# Copper disk under a porous salt layer: thickness and porosity from speed modulation

**What I want.** A copper disk dissolves in chloride on its limiting plateau, under a porous salt layer. I modulate the rotation speed, read the current, and infer the layer thickness $L$ and porosity $\varepsilon$.

## Readings

The readings below are made up for this exercise and rounded as data are. The mean speed is $\Omega=$ 100 rad/s. My transfer function is

$$T(\omega)=\frac{\Delta I/I}{\Delta\Omega/\Omega},$$

with time factor $e^{j\omega t}$, so a lag is a negative phase. $T_b$ belongs to the disk before the layer forms, $T$ to the covered disk. The quotient is $Q=T/T_b$, taken at the same $\Omega$ and $\omega$.

| Reading | Value | Standard error |
|---|---|---|
| $T_b$, low-frequency limit | 0.50 | 0.005 |
| $T$, low-frequency limit, called $T_0$ | 0.207 | 0.002 |
| lag $\varphi=-\arg Q$ at 10 Hz, degrees | 81.5 | 1 |
| modulus $\lvert Q\rvert$ at 10 Hz | 0.123 | 0.003 |

I use $T_0$ and $\varphi$ to find the two unknowns and keep $|Q|$ as a check.

## Premises

- The dissolved copper product has a fixed concentration $c_s$ at the metal and zero in the bulk, in both runs. The current is proportional to its flux at the metal.
- Migration is left out, the modulation is small, and the layer does not change during a cycle.
- The pores are straight, normal to the disk and filled with still electrolyte. Transport is one-dimensional, and the outer face of the layer acts on the flow as a smooth disk.
- For the model electrolyte I assume $D=$ 10⁻⁹ m²/s and $\nu=$ 10⁻⁶ m²/s, the same in the pores. Then $Sc=\nu/D=$ 1000, and I use the large-$Sc$ form of the flow near the wall.

## The bare disk first

Von Kármán's similarity solution gives, near the wall,

$$v_z=-a\,\Omega^{3/2}\nu^{-1/2}z^2,\qquad a=0.51023.$$

I set $\xi=z/\delta$ with $\delta^3=3D\nu^{1/2}/(a\Omega^{3/2})$. The steady profile obeys $c_0''+3\xi^2c_0'=0$, so $c_0'\propto e^{-\xi^3}$ and the flux is $Dc(0)/[\Gamma(4/3)\,\delta]$.

For the modulation let $p=\omega/\Omega$ and

$$K=\frac{\omega\delta^2}{D}=\left(\frac3a\right)^{2/3}p\,Sc^{1/3}=3.26\;p\,Sc^{1/3}.$$

Since $v_z\propto\Omega^{3/2}$, a quasi-steady flow changes by $\tfrac32v_z\,\Delta\Omega/\Omega$. I put a factor $f(p)$ on this for the inertia of the liquid, with $f(0)=1$. Then

$$\tilde c''+3\xi^2\tilde c'-jK\tilde c=-\tfrac92 f\,\xi^2c_0'\,\frac{\Delta\Omega}{\Omega}.$$

Let $\theta$ solve the homogeneous equation with $\theta(0)=1$ and $\theta(\infty)=0$. I multiply by $e^{\xi^3}\theta$ and integrate by parts. With $\tilde c(0)=0$ this leaves

$$T_b=\tfrac92 f\int_0^\infty\xi^2\theta\,d\xi .$$

Three limits follow.

1. **$p\to0$.** Here $\theta=\int_\xi^\infty e^{-t^3}dt/\Gamma(4/3)$, the integral is $1/9$, and $T_b=\tfrac12$. My bare reading agrees within its standard error.
2. **Large $K$ with quasi-steady flow.** Now $\theta\to e^{-s\xi}$ with $s=\sqrt{jK}$, the root with positive real part. The integral is $2/s^3$, so $T_b\to9(jK)^{-3/2}$, with phase $-$135 degrees.
3. **$p\to\infty$.** The quasi-steady premise has to go. In $\zeta=z\sqrt{\Omega/\nu}$ and with $q=\sqrt{jp}$, the azimuthal modulation is $e^{-q\zeta}$ per unit $\Delta\Omega/\Omega$. It drives the radial one, $\tilde F$, through the centrifugal term:

$$\tilde F''-q^2\tilde F=-2e^{-q\zeta}\;\Rightarrow\;\tilde F=\frac{\zeta e^{-q\zeta}}{q},\qquad \tilde F'(0)=\frac1q .$$

Across this layer $\zeta$ is of order $p^{-1/2}$, so the steady azimuthal velocity tends to the disk's own. In the similarity scaling the steady radial and axial velocities are there of order $p^{-1/2}$ and $p^{-1}$, and the modulated ones of order $p^{-1}$ and $p^{-3/2}$. In both the azimuthal and the radial equation the other terms are therefore smaller than those kept by a factor of order $p^{-3/2}$ or less, and they drop out as $p\to\infty$. The quasi-steady radial shear is $\tfrac32a$ on the same scale, so $f\to2/(3a\sqrt{jp})$. At large $Sc$ the concentration wave is thin compared with this flow layer, and $v_z$ is still quadratic across it. Hence

$$T_b\to9(jK)^{-3/2}\,\frac{2}{3a\sqrt{jp}}=-\frac{2}{p^2\sqrt{Sc}} .$$

The final slope is $-2$ and the phase is $-$180 degrees. The coefficient $a$ has cancelled.

## Can I invert the $-3/2$ law directly?

My frequency gives $p=$ 0.628 and $K=$ 20.5. I need the next term in $\theta$. Putting $\theta=e^{-s\xi}+\theta_1$ into the homogeneous equation gives, to first order,

$$\theta_1''-s^2\theta_1=3s\xi^2e^{-s\xi},\qquad
\theta_1=-\left(\frac{\xi^3}{2}+\frac{3\xi^2}{4s}+\frac{3\xi}{4s^2}\right)e^{-s\xi}.$$

So with $f=1$

$$T_b=\frac{9}{s^3}\left(1-\frac{165}{4s^3}+\dots\right),\qquad
y\equiv-\theta'(0)=s\left(1+\frac{3}{4s^3}+\dots\right).$$

At my $K$ the second term has 0.445 times the modulus of the first in $T_b$, but 0.00810 times in $y$. The bare law truncated at its leading term is therefore a poor tool here, while $y$ is well served by two terms. That suggests dividing $T_b$ out, which also removes $f$.

## Adding the layer

Let $\tilde c_o$ be the concentration modulation at the outer face and $N_0$ the steady flux. In the liquid, by linearity,

$$\tilde N_o=\frac{D}{\delta}\,y\,\tilde c_o+T_bN_0\frac{\Delta\Omega}{\Omega}.$$

The same $T_b$ appears because the source term is proportional to the steady gradient at the outer face, hence to $N_0$.

In the pores $j\omega\tilde c=D\tilde c''$, with $\tilde c=0$ at the metal. With $m=L\sqrt{j\omega/D}$ the profile is a hyperbolic sine, and

$$\tilde N_o=-\frac{\varepsilon D}{L}\,m\coth m\;\tilde c_o,\qquad \tilde N_{\rm metal}=\frac{\tilde N_o}{\cosh m}.$$

I eliminate $\tilde c_o$ and write $\lambda=L/\delta$, so that $m=s\lambda$:

$$\frac1Q=Z=\cosh(s\lambda)+\frac{y}{\varepsilon s}\sinh(s\lambda).$$

At zero frequency $y=1/\Gamma(4/3)$, and therefore

$$T_0=\frac{1}{2(1+g/\Gamma(4/3))},\qquad g=\frac{\lambda}{\varepsilon}=\frac{L}{\varepsilon\delta}.$$

The low-frequency limit thus gives $L/\varepsilon$, and the lag must separate the two.

## Inversion

**Step 1.** The length scale is $\delta=$ 18.0 µm. From $T_0$,

$$g=\Gamma(4/3)\left(\frac1{2T_0}-1\right)=1.26.$$

**Step 2.** I replace $\varepsilon$ by $\lambda/g$:

$$Z(\lambda)=\cosh(s\lambda)+\frac{g\,y}{s\lambda}\sinh(s\lambda).$$

Two trial thicknesses at this $g$:

| Trial $L$ (µm) | Lag (degrees) | $\lvert Q\rvert$ |
|---|---|---|
| 5 | 56.4 | 0.145 |
| 10 | 101 | 0.103 |

The measured lag lies between the two. I solve $\operatorname{Im}[Z(\lambda)e^{-j\varphi}]=0$ in that bracket, with the two-term $y$, and get $\lambda=$ 0.443.

The trial thickness $L$ is varied in the plot of the calculated lag, with $g=$ 1.26, the modulation frequency of 10 Hz, the mean speed $\Omega=$ 100 rad/s and the assumed $D$ and $\nu$ held fixed. The lag rises steadily with $L$ and meets the measured value only once in the range shown, at $L=\lambda\delta=$ 8.00 µm.

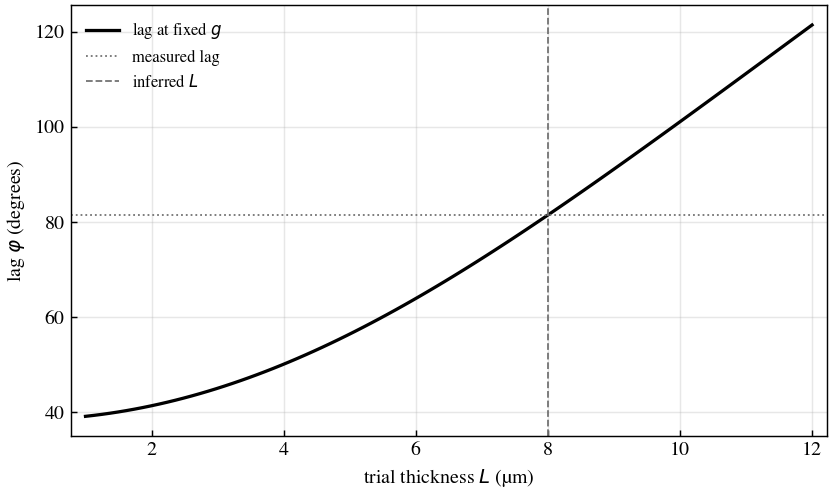

**Step 3.** Back to the layer:

$$L=\lambda\delta=8.00\ \text{µm},\qquad \varepsilon=\frac{\lambda}{g}=0.351.$$

**Check.** These values predict $|Q|=$ 0.123. The reading, which I have not used, is 0.123, and the difference is within its standard error.

## How the errors carry through

The lag is $\varphi=\operatorname{Im}\ln Z(\lambda,g)$. Its slopes are

$$\varphi_\lambda=\operatorname{Im}\frac{Z_\lambda}{Z},\qquad \varphi_g=\operatorname{Im}\frac{Z_g}{Z},\qquad Z_g=\frac{y\sinh(s\lambda)}{s\lambda},$$

$$Z_\lambda=s\sinh(s\lambda)+\frac{g\,y}{\lambda}\left[\cosh(s\lambda)-\frac{\sinh(s\lambda)}{s\lambda}\right].$$

A small change of the readings obeys $\delta\varphi=\varphi_\lambda\,\delta\lambda+\varphi_g\,\delta g$, with $\delta g=-\Gamma(4/3)\,\delta T_0/(2T_0^2)$. At fixed $\delta$ this gives

$$\frac{\delta L}{L}=A\,\delta\varphi+B\,\frac{\delta T_0}{T_0},\qquad
A=\frac{1}{\lambda\varphi_\lambda},\qquad B=\frac{\Gamma(4/3)\,\varphi_g}{2T_0\,\lambda\varphi_\lambda}.$$

For the porosity, $\delta\varepsilon/\varepsilon=\delta\lambda/\lambda-\delta g/g$, so

$$\frac{\delta\varepsilon}{\varepsilon}=A\,\delta\varphi+\left(B+\frac{1}{1-2T_0}\right)\frac{\delta T_0}{T_0}.$$

Here $\delta\varphi$ is in radians. The numbers are $A=$ 0.759, $B=$ 0.0070 and $B+1/(1-2T_0)=$ 1.71. An error in $T_0$ thus enters $L$ with less than a twentieth of the weight it has in $\varepsilon$.

I take the errors of $\varphi$ and $T_0$ as independent and add the contributions in quadrature:

| Parameter | Value | Standard error | Relative error (percent) |
|---|---|---|---|
| $L$ (µm) | 8.00 | 0.11 | 1.3 |
| $\varepsilon$ | 0.351 | 0.0074 | 2.1 |

The two errors are correlated, because both contain $A\,\delta\varphi$. The correlation coefficient is 0.63. In the quotient $L/\varepsilon=g\delta$ the lag error cancels, and only the $T_0$ error is left.

Would the modulus have served as well as the lag? At fixed $g$,

$$\frac{\delta L}{L}=-\frac{1}{\lambda\operatorname{Re}(Z_\lambda/Z)}\,\frac{\delta|Q|}{|Q|},$$

which gives 4.0 percent for the stated error of $|Q|$. The lag gives 1.3 percent at fixed $g$, so the lag is the better choice for these readings.

**Result.** Under the premises above, and for the assumed $D$ and $\nu$, the layer has $L=$ 8.00 ± 0.11 µm and $\varepsilon=$ 0.351 ± 0.0074. The quoted errors are those carried over from the readings.